Where must the feed attach so that two clock subtrees have equal Elmore delay?

QUESTION

Two clock subtrees are to be joined by a wire of length l, and the feed from the driver attaches somewhere along that wire. Subtree 1 has internal delay t₁ and total capacitance C₁, subtree 2 has t₂ and C₂. The wire has resistance r and capacitance c per unit length. I want the fraction x of the wire, counted from subtree 1, at which the Elmore delays to both sides match.

Two things puzzle me. The delay of each piece of wire contains the square of its length, so I expected a quadratic equation for x, yet my algebra keeps giving a linear one. I also don't know what to do with the resistance of the driver and of the wiring in front of the feed point. Can the result be derived from the circuit equations, without taking the Elmore formula for granted?

My case is an aluminium wire 2 mm long between loads of 200 fF and 300 fF.

ANSWER

The delays match at

    x = [t₂ − t₁ + r l (C₂ + c l/2)] / [r l (c l + C₁ + C₂)],

and this point lies on the wire when the formula gives 0 ≤ x ≤ 1. Your linear equation is right: the two squares cancel in the difference of the delays, because both pieces belong to the same uniform wire. Everything in front of the feed point also cancels, because the sinks on both sides share it. Here is the derivation.

1. Premises and definitions

(a) The network is a tree of positive resistances. Capacitances run from its nodes to ground. There is no inductance, no coupling to other signals and no leakage to ground.

(b) The joining wire is uniform. An element of length ds has resistance r ds and capacitance c ds. Sums over resistors or capacitors below include these elements, so along the wire they are integrals.

(c) All capacitors start uncharged. At time 0 an ideal source steps from 0 to V. A constant driver resistance may stand in series with it and then counts as the first resistor of the tree.

(d) The Elmore delay of a sink with voltage v(t) is

    T = (1/V) ∫₀^∞ [V − v(t)] dt.   (1)

(e) Each subtree is already free of skew within itself: if the step is applied directly to the root of subtree 1, each of its sinks has the Elmore delay t₁. The same holds for subtree 2 with t₂. C₁ and C₂ are the total capacitances of the subtrees, including whatever sits at their roots. A sink has a nonzero capacitance of its own.

(f) The feed attaches at a point P of the joining wire, at distance x l from the root of subtree 1 and (1 − x) l from the root of subtree 2.

"Below" a resistor means on the side away from the source.

2. The tree settles at V

Definition (1) needs an integral up to infinite time, so the first task is to show that the capacitors do charge to V, and fast enough.

Let uₖ = V − vₖ be the voltage still missing at capacitor k, and let iₖ = Cₖ dvₖ/dt be its charging current. A tree has one path from the source to k. Adding the voltage drops along it gives

    uₖ = Σ ρₑ Iₑ   (sum over the resistors e on the path to k),   (2)

where ρₑ is the resistance of e and Iₑ the current through it. By Kirchhoff's current law, Iₑ is the sum of the charging currents iₖ of all capacitors below e.

Consider the non-negative quantity

    W = ½ Σ Cₖ uₖ².

Its time derivative is −Σ uₖ iₖ, since duₖ/dt = −dvₖ/dt. Insert (2) and collect the terms by resistor. Each ρₑ Iₑ is then multiplied by the sum of iₖ over the capacitors below e, which is Iₑ again. Hence

    dW/dt = −Q,   with Q = Σ ρₑ Iₑ²  (sum over all resistors).   (3)

Next, Q has to be bounded from below by W. Let M be the largest total resistance of any path from the source, and K the total capacitance of the network. The Cauchy–Schwarz inequality applied to (2) gives

    uₖ² ≤ (Σ ρₑ)(Σ ρₑ Iₑ²) ≤ M Q.

Multiply by Cₖ/2 and sum over k: W ≤ θ Q, with the time θ = ½ K M. With (3) this becomes

    dW/dt ≤ −W/θ,

so W falls at least as fast as exp(−t/θ). The missing voltage at a sink obeys ½ Cₖ uₖ² ≤ W, so it decays exponentially too, and the integral (1) exists.

The decay also links (1) to the first moment of the normalised impulse response, (1/V) dv/dt. Integration by parts gives

    ∫₀^∞ t (1/V)(dv/dt) dt = (1/V) ∫₀^∞ (V − v) dt = T,

because t (V − v) vanishes at both limits.

3. The Elmore delay as a sum over the path

Let Bₑ be the total capacitance below resistor e. The charge that has passed through e up to time τ is the charge then stored below it:

    ∫₀^τ Iₑ dt = Σ Cₖ vₖ(τ) = V Bₑ − Σ Cₖ uₖ(τ)   (sums over capacitors below e).

By the Cauchy–Schwarz inequality the square of the last sum is at most K Σ Cₖ uₖ², taken over all capacitors. This is twice the product K W, and section 2 showed that W tends to zero. Over the whole transient, resistor e therefore passes the charge V Bₑ.

Now integrate (2) over time for a sink i and divide by V:

    Tᵢ = Σ ρₑ Bₑ   (sum over the resistors e on the path to i).   (4)

Each resistance on the path counts once, multiplied by all the capacitance that is charged through it. This is the Elmore formula, obtained here from Kirchhoff's laws and definition (1).

4. What the two sides share

Take a sink in subtree 1 and a sink in subtree 2. Their paths coincide from the source to P and separate there. On the common stretch both sums (4) contain the same resistors with the same capacitances below them. Call this common contribution T₀. Then

    delay to a sink of subtree 1 = T₀ + D₁,
    delay to a sink of subtree 2 = T₀ + D₂,

where D₁ and D₂ are the parts of (4) that come from resistors beyond P.

The driver resistance and the wiring in front of P enter T₀ alone. They add the same amount to the Elmore delay of all these sinks and leave the difference D₁ − D₂ untouched. Zero skew therefore means D₁ = D₂.

5. The delay of one branch

From P towards subtree 1 the path first runs along a piece of wire of length a = x l. Let s be the distance from P along this piece. Below the element at s lie the remaining wire, with capacitance c(a − s), and the whole of subtree 1. Its contribution to (4) is

    ∫₀^a r [C₁ + c(a − s)] ds = r a C₁ + r c a²/2 = r a (C₁ + c a/2).   (5)

The factor ½ arises because the capacitance of the piece is spread along it: the element at distance s from P is charged through the resistance r s, and the average of r s over the piece is r a/2.

After the wire, the path continues inside subtree 1. The resistors there have the same capacitances below them as when the subtree is driven directly at its root. By (4) and premise (e) their contribution is t₁. With a = x l, and with the same argument for the other side, where the piece has length (1 − x) l,

    D₁ = t₁ + r x l (C₁ + c x l/2),   (6)
    D₂ = t₂ + r (1 − x) l [C₂ + c (1 − x) l/2].   (7)

6. Solving for the merging point

Subtract (7) from (6) and group the terms:

    D₁ − D₂ = t₁ − t₂ + r l [x C₁ − (1 − x) C₂] + ½ r c l² [x² − (1 − x)²].

The last bracket is where a quadratic equation might have come from. But

    x² − (1 − x)² = x² − 1 + 2x − x² = 2x − 1,

so it is linear in x. The first bracket is x(C₁ + C₂) − C₂. Together,

    D₁ − D₂ = t₁ − t₂ − r l (C₂ + c l/2) + x r l (C₁ + C₂ + c l).   (8)

The coefficient of x is positive. The difference thus rises steadily with x and vanishes at a single value:

    x = [t₂ − t₁ + r l (C₂ + c l/2)] / [r l (c l + C₁ + C₂)].   (9)

This is the stated result. The cancellation used the same r and the same c on both pieces. If the two pieces had different products r c, the x² terms would carry different coefficients and a quadratic term would remain.

7. When the point lies on the wire

The root of the rising function (8) lies between 0 and 1 when D₁ − D₂ is not positive at x = 0 and not negative at x = 1. Inserting these two values gives the condition

    −r l (C₁ + c l/2) ≤ t₁ − t₂ ≤ r l (C₂ + c l/2).   (10)

The right-hand bound is the delay of the complete wire when it drives subtree 2 from the root of subtree 1. The left-hand bound is the negative of the delay when the wire drives subtree 1 from the root of subtree 2. The wire can balance a difference between the subtrees up to the delay it can itself insert.

Suppose the right-hand inequality fails, so that subtree 1 is too slow. Even with the feed at the root of subtree 1, the Elmore delay to the sinks of subtree 2 is then too small. A longer wire of the same kind restores the balance. With the feed kept at the root of subtree 1, its length l′ must satisfy

    r l′ (C₂ + c l′/2) = t₁ − t₂.

This is a quadratic equation in l′, and its positive root is

    l′ = [√(r² C₂² + 2 r c (t₁ − t₂)) − r C₂] / (r c).   (11)

The left side of the equation for l′ increases with l′, so l′ exceeds l in this case. For the same reason l′ is the smallest length at which condition (10) can be met. If the left-hand inequality fails instead, exchange the labels 1 and 2.

8. Reading the formula

Write S = C₁ + C₂ + c l for the capacitance below P. Multiplying (9) by l gives the distance of the merging point from subtree 1:

    x l = [C₂ l + c l (l/2)] / S + (t₂ − t₁)/(r S).   (12)

The first term is a centre of capacitance. Place C₁ at position 0, C₂ at position l, and the wire capacitance c l at its own centre l/2. The average position, weighted with capacitance, is that first term. For t₁ = t₂ the merging point is the point at which a rod carrying these "weights" would balance, and the resistance r drops out of the answer.

The second term moves the point when the subtrees differ in delay. If subtree 1 is slower, t₂ − t₁ is negative and the point moves towards subtree 1, which shortens the wire in front of the slow side. A larger r makes the shift smaller, since less wire is then needed to make up the same time.

Three quick checks of (9):

– Equal subtrees, C₁ = C₂ and t₁ = t₂, give x = ½, as symmetry demands.

– For t₁ = t₂ and a wire capacitance tending to zero, x tends to C₂/(C₁ + C₂). Then x C₁ = (1 − x) C₂, the law of the lever.

– Exchanging the labels 1 and 2 must turn x into 1 − x. Subtracting (9) from 1 gives

    1 − x = [t₁ − t₂ + r l (C₁ + c l/2)] / [r l (c l + C₁ + C₂)],

which is (9) with the labels exchanged.

Equation (8) also gives the price of a misplaced feed. If the feed sits a distance δ beyond the merging point, measured away from subtree 1, then

    D₁ − D₂ = r S δ.   (13)

The skew is proportional to the displacement, with the total capacitance below P as the weight.

9. Joining further subtrees

After the merge, each sink below P has the same delay, measured from P:

    t₁₂ = D₁ = D₂,   with total capacitance C₁₂ = C₁ + C₂ + c l.

The merged tree satisfies premise (e) with P as its root. It can therefore take the place of "subtree 1" or "subtree 2" in the next merge, and (9) applies again with t₁₂ and C₁₂. Repeating this from the sinks upwards balances a complete clock tree in the Elmore sense, with (11) supplying a longer wire wherever (10) fails.

The word "Elmore" matters here. The derivation equates the integrals (1) of the two waveforms. It does not equate the instants at which the waveforms cross a chosen fraction of V.

10. Your wire in numbers

I represent your aluminium wire by a model metal line with an assumed resistance of 50 Ω per mm and an assumed capacitance of 200 fF per mm. For the internal delays of the subtrees I assume t₁ = 30 ps and t₂ = 20 ps. The results belong to this model and are not properties of aluminium.

For l = 2 mm the whole wire has

    r l = 100 Ω,   c l = 400 fF,

and with C₁ = 200 fF and C₂ = 300 fF the capacitance below P is S = 900 fF.

First, condition (10). The bounds for t₁ − t₂ are −40 ps and +50 ps. The actual difference of 10 ps lies between them, so no extra wire is needed.

Equation (9) gives

    x = (20 − 30 + 50) ps / (90 ps) = 0.444.

The feed belongs 0.889 mm from subtree 1 and 1.11 mm from subtree 2.

Equation (12) shows how this comes about. The centre of capacitance lies 1.11 mm from subtree 1, beyond the midpoint, because subtree 2 is the heavier load. The slower subtree 1 then pulls the point back by 0.222 mm, which carries it across the midpoint to the side of subtree 1.

Now insert x into (6) and (7) separately:

    D₁ = 30 ps + 12.8 ps = 42.8 ps,
    D₂ = 20 ps + 22.8 ps = 42.8 ps.

The wire adds more delay on the side of the faster subtree, and the two sums agree. With the feed at the midpoint of the wire instead, equation (13) gives a skew of 5 ps, with the larger Elmore delay at the sinks of subtree 1.

The plot below shows D₁, D₂ and their difference as the feed moves along the wire, with l = 2 mm, C₁ = 200 fF, C₂ = 300 fF, t₁ = 30 ps, t₂ = 20 ps and the assumed wire values held fixed. The two delays are curved, because each contains the square of a length, but their difference is a straight line. It passes through zero at x = 0.444, where the two delay curves cross.

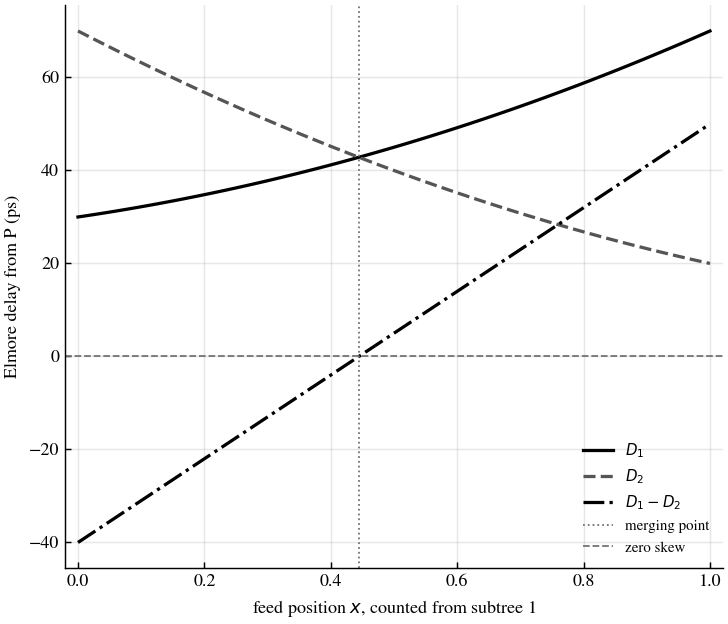

